# Radix-4 Booth recoding of an unsigned 53-bit significand: where does the sign assumption go?

**Question.** The radix-4 Booth identity says that an $n$-bit two's complement multiplier, $n$ even, equals $\sum_i d_i4^i$ with $d_i=b_{2i-1}+b_{2i}-2b_{2i+1}$ and $b_{-1}=0$, so that $n/2$ partial products are enough. My multiplier operand is a double-precision significand: 53 bits, unsigned, and $n$ is odd. I have been told to "zero-extend it and carry on". Where does the derivation use the two's complement assumption, what is the correction if I drop it, and how big is that correction for 53 bits?

---

**Answer.** The assumption enters at one place: the weight of the topmost bit. If that bit is meant to count positively, the recoded sum is too small by $2^n b_{n-1}$, and adding this one term repairs it completely. For a normalised 53-bit significand the missing term is larger than the significand itself, and at most twice as large. In hardware, zero extension supplies it by raising the top digit by 2, and the number of partial products stays at 27.

## Conventions

Bits are numbered from the least significant end, $b_0,\dots,b_{n-1}$, each 0 or 1. The same string of bits has two readings:

$$U=\sum_{k=0}^{n-1}b_k2^k\quad\text{(unsigned)},\qquad S=-b_{n-1}2^{n-1}+\sum_{k=0}^{n-2}b_k2^k\quad\text{(two's complement)}.$$

Subtracting one from the other gives

$$U-S=2\cdot 2^{n-1}b_{n-1}=2^n b_{n-1}. \tag{1}$$

The significand is treated as an integer $B$, with the binary point moved to the right end. "Normalised" means $b_{52}=1$, so $2^{52}\le B<2^{53}$. I write $x=B/2^{52}$ for the significand in its usual range $1\le x<2$. The other operand, the multiplicand, is $A$, also a normalised significand. A "row" is one partial product $d_iA\,4^i$.

## Where the assumption enters

Take an even number $N$ of bits and form the sum over $N/2$ digits:

$$\Sigma=\sum_{i=0}^{N/2-1}\left(b_{2i-1}+b_{2i}-2b_{2i+1}\right)4^i .$$

Now collect what each bit contributes.

* **Even positions.** Bit $b_{2i}$ occurs in digit $i$, with coefficient $4^i=2^{2i}$. That is its ordinary binary weight.
* **Odd positions below the top.** Bit $b_{2i+1}$ occurs twice: in digit $i$ with coefficient $-2\cdot4^i$, and in digit $i+1$ with coefficient $+4^{i+1}$. Together they give $(4-2)\,4^i=2^{2i+1}$, again the ordinary weight.
* **The top position.** Bit $b_{N-1}$ occurs in the last digit, $i=N/2-1$, with coefficient $-2\cdot4^{N/2-1}=-2^{N-1}$. There is no next digit to supply the compensating $+4^{N/2}$.

The term with $b_{-1}$ vanishes because $b_{-1}=0$. Hence

$$\Sigma=-b_{N-1}2^{N-1}+\sum_{k=0}^{N-2}b_k2^k=S. \tag{2}$$

Up to the last bullet, nothing depends on how the bits are to be read. Each odd bit is first subtracted and then paid back by its upper neighbour, and the top bit is never paid back. The two's complement reading declares that unpaid debt to be the intended value. This is the whole role of the assumption.

The digit range follows from the same definition. With $b_{2i+1}=0$ the digit is 0, 1 or 2; with $b_{2i+1}=1$ it is $-2$, $-1$ or 0. This holds under either reading of the string.

## The correction when the assumption is dropped

**Even width.** Let $n$ be even and let the operand be unsigned. Combining (1) and (2),

$$U=\sum_{i=0}^{n/2-1}d_i4^i+\underbrace{b_{n-1}4^{n/2}}_{\text{correction}} . \tag{3}$$

The correction has the form of one more Booth digit, $d_{n/2}=b_{n-1}$. The digit formula itself produces it when two zeros are put above the operand: $b_{n-1}+0-2\cdot0=b_{n-1}$. An unsigned operand of even width therefore gets $n/2+1$ rows. Since (3) is an identity, no second correction follows the first.

**Odd width.** Let $n$ be odd. One bit $b_n$ must be added above the operand to make the width even, and its value now carries the sign assumption. Applying (2) with $N=n+1$ gives

$$\Sigma=U-2^n b_n . \tag{4}$$

There are two natural ways to fill the extra position:

| Fill | Recoded value | Top digit |
|---|---|---|
| sign extension, $b_n=b_{n-1}$ | $U-2^n b_{n-1}=S$ | $b_{n-2}-b_{n-1}$ |
| zero extension, $b_n=0$ | $U$ | $b_{n-2}+b_{n-1}$ |

The two top digits differ by $2b_{n-1}$, and the top digit has weight $4^{(n-1)/2}=2^{n-1}$. The difference in value is thus $2b_{n-1}\cdot2^{n-1}=2^nb_{n-1}$, in agreement with (1). For odd width the correction fits inside a digit that is already there.

**A three-bit check.** Take $(b_2,b_1,b_0)=(1,0,1)$, which is 5 when unsigned and $-3$ in two's complement. The lower digit is $d_0=0+1-0=1$. With zero extension the upper digit is $d_1=0+1-0=1$, and the sum is $1+4=5$. With sign extension it is $d_1=0+1-2=-1$, and the sum is $1-4=-3$. The gap is $8=2^3$, as (4) requires.

## How large it is for 53 bits

**In value.** Here $n=53$, and the zero-extended width is $N=54$. The correction is $2^{53}b_{52}$. For a normalised significand $b_{52}=1$, so relative to the operand it is

$$r=\frac{2^{53}}{B}=\frac{2}{x},\qquad 1<r\le2 .$$

The correction exceeds the number it corrects. The sign-extended recoding represents $B-2^{53}$, which lies between $-2^{52}$ and $-1$. Every normalised significand would be taken for a negative number.

For an average, assume that all $M=2^{52}$ normalised significands are equally likely. The mean of $r$ is then

$$\bar r=\frac1M\sum_{j=0}^{M-1}\frac{2}{1+j/M}.$$

This is a left-endpoint Riemann sum of the decreasing function $2/x$ on $[1,2]$. It exceeds the integral by a positive amount smaller than the step $1/M$ times the total drop of the function, which is $2-1=1$. Therefore

$$0<\bar r-\int_1^2\frac{2}{x}\,dx<2^{-52},\qquad \int_1^2\frac{2}{x}\,dx=2\ln2=1.39 .$$

**In the product.** Multiplying by $A$ leaves the ratio unchanged: the missing part of the product is $2^{53}A$, which is $r$ times the correct product $AB$. What comes out instead is

$$A\left(B-2^{53}\right)=AB\left(1-\frac2x\right),$$

and this is negative for every $x$ in the range.

Multiplying by $A$ leaves the ratio unchanged, so the curves, drawn against $x$ for a normalised 53-bit significand and divided by $AB$, hold for every multiplicand $A$. The missing part falls from twice the correct product at $x=1$ towards the correct product itself as $x$ approaches 2. The sign-extended result rises from $-1$ towards zero over the same range and stays negative throughout.

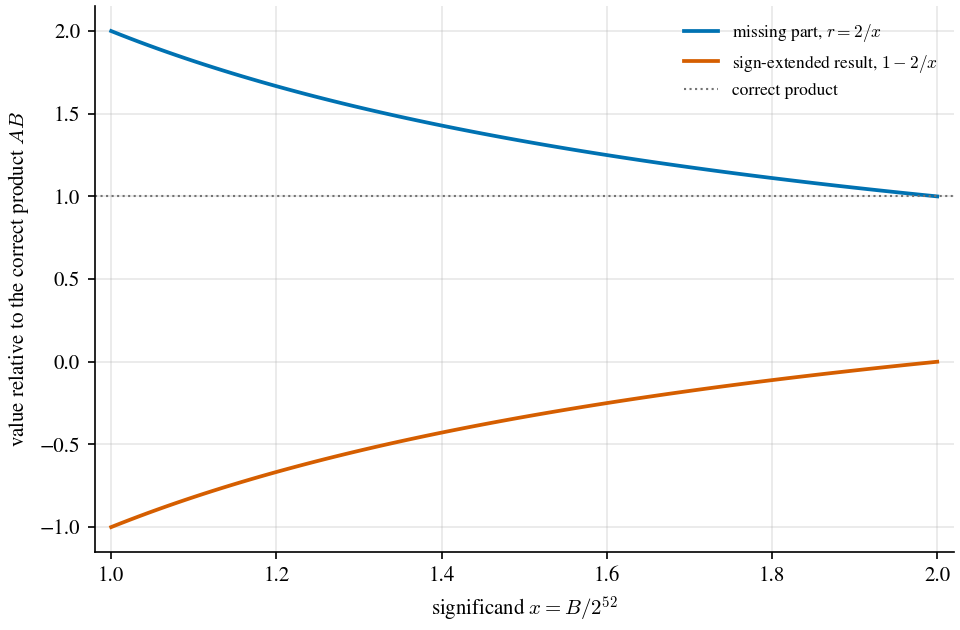

The position of the damage also follows. Since $2^{53}A$ is a multiple of $2^{53}$, bits 0 to 52 of the product are right under either extension. The correct product satisfies $2^{104}\le AB<2^{106}$, so its leading bit is at position 104 or 105, and its leading 53 bits start at position 52 or 53. Apart from position 52 in the first case, the bits that form the result significand before rounding all lie in the region that the missing term reaches.

If $b_{52}=0$, as for a subnormal operand, the correction is zero and both extensions agree.

**A full-length example.** Take $B=\lfloor 2^{52}\cdot10/7\rfloor$, so that $x$ is 1.429 to the figures shown. In binary $10/7$ is 1 followed by the repeating fraction bits 0, 1, 1. Zero extension gives these digits from the top:

$$d_{26}=1,\quad d_{25}=2,\quad d_{24}=-1,\quad d_{23}=-1,\quad d_{22}=2,\ \dots$$

The group $2,-1,-1$ repeats downwards until $d_0=-2$, where $b_{-1}=0$ cuts the pattern off. As a check on the leading part, the endlessly repeated pattern has the value

$$1+\frac{\frac24-\frac1{16}-\frac1{64}}{1-\frac1{64}}=1+\frac37=\frac{10}7 .$$

With sign extension the digits $d_0$ to $d_{25}$ are the same, and $d_{26}$ changes from 1 to $-1$. The represented value, in units of $2^{52}$, drops from 1.429 to −0.5714. The correction is 1.400 times the operand.

## What it costs in rows

The formulas above give the following numbers of rows:

* two's complement operand: $\lceil n/2\rceil$;
* unsigned operand: $\lfloor n/2\rfloor+1$.

They differ by one for even $n$ and coincide for odd $n$. At $n=53$ both give 27. At $n=54$ the signed count would still be 27, but the unsigned count would be 28. The odd width of the significand is what makes the correction free in rows.

Could a cleverer choice of digits save a row? With $D$ digits between $-2$ and 2, the largest value that can be represented is

$$\sum_{i=0}^{D-1}2\cdot4^i=\frac23\left(4^D-1\right).$$

For $D=26$ this is 0.667 in units of $2^{52}$, and the smallest normalised significand is 1 in the same units. No normalised significand can be reached without the top row, whatever recoding rule is used with this digit set and these weights.

## The sign bits of the rows

There is a second, less visible place where the top bit matters. Suppose the rows are kept in two's complement, sign-extended to the product width of 106 bits. A row with $b_{2i+1}=1$ is formed by inverting all bits of $|d_i|A$ and adding 1 at position $2i$. When $d_i=0$ this inverts a string of zeros and adds 1, which returns zero modulo the word length, so the rule covers that case too.

Row $i+1$ begins at position $2i+2$, so its position $2i$ is empty and can hold the added 1 of row $i$. The top row has no successor. With zero extension, $b_{53}=0$, the top row is never inverted, and no added 1 is left over. All the bits fit into 27 rows.

Compare this with a design that sign-extends the operand and then adds the missing term $2^{53}A$ as a row of its own. For a normalised operand the top row is now inverted and leaves a 1 at position 52. The correction row begins at position 53 and can hold that 1 in its empty low end. The arithmetic is right, with 28 rows in place of 27.

The price of that extra row can be counted for a carry-save tree, in which a row of full adders turns three rows into two with the same sum:

* **Adders.** Each row of full adders removes one row, so reducing $R$ rows to two takes $R-2$ of them. That is 25 with zero extension and 26 with the separate correction row, an increase of 4.0 percent.
* **Depth.** If at most $h$ rows may remain after one level, at most $\lfloor3h/2\rfloor$ may enter it. Starting from the final two rows and working backwards, the limits are 3, 4, 6, 9, 13, 19 and 28. Both designs exceed the sixth limit and respect the seventh, so both need 7 levels.

In this counting model the separate correction costs adders but no level of depth. Zero extension avoids even that: the term $2^{53}b_{52}$, which is larger than the operand, is delivered by replacing the top digit $b_{51}-b_{52}$ with $b_{51}+b_{52}$. For a normalised significand that top digit is 1 when $x<3/2$ and 2 when $x\ge3/2$, so the top row is the multiplicand or its double, at weight $2^{52}$.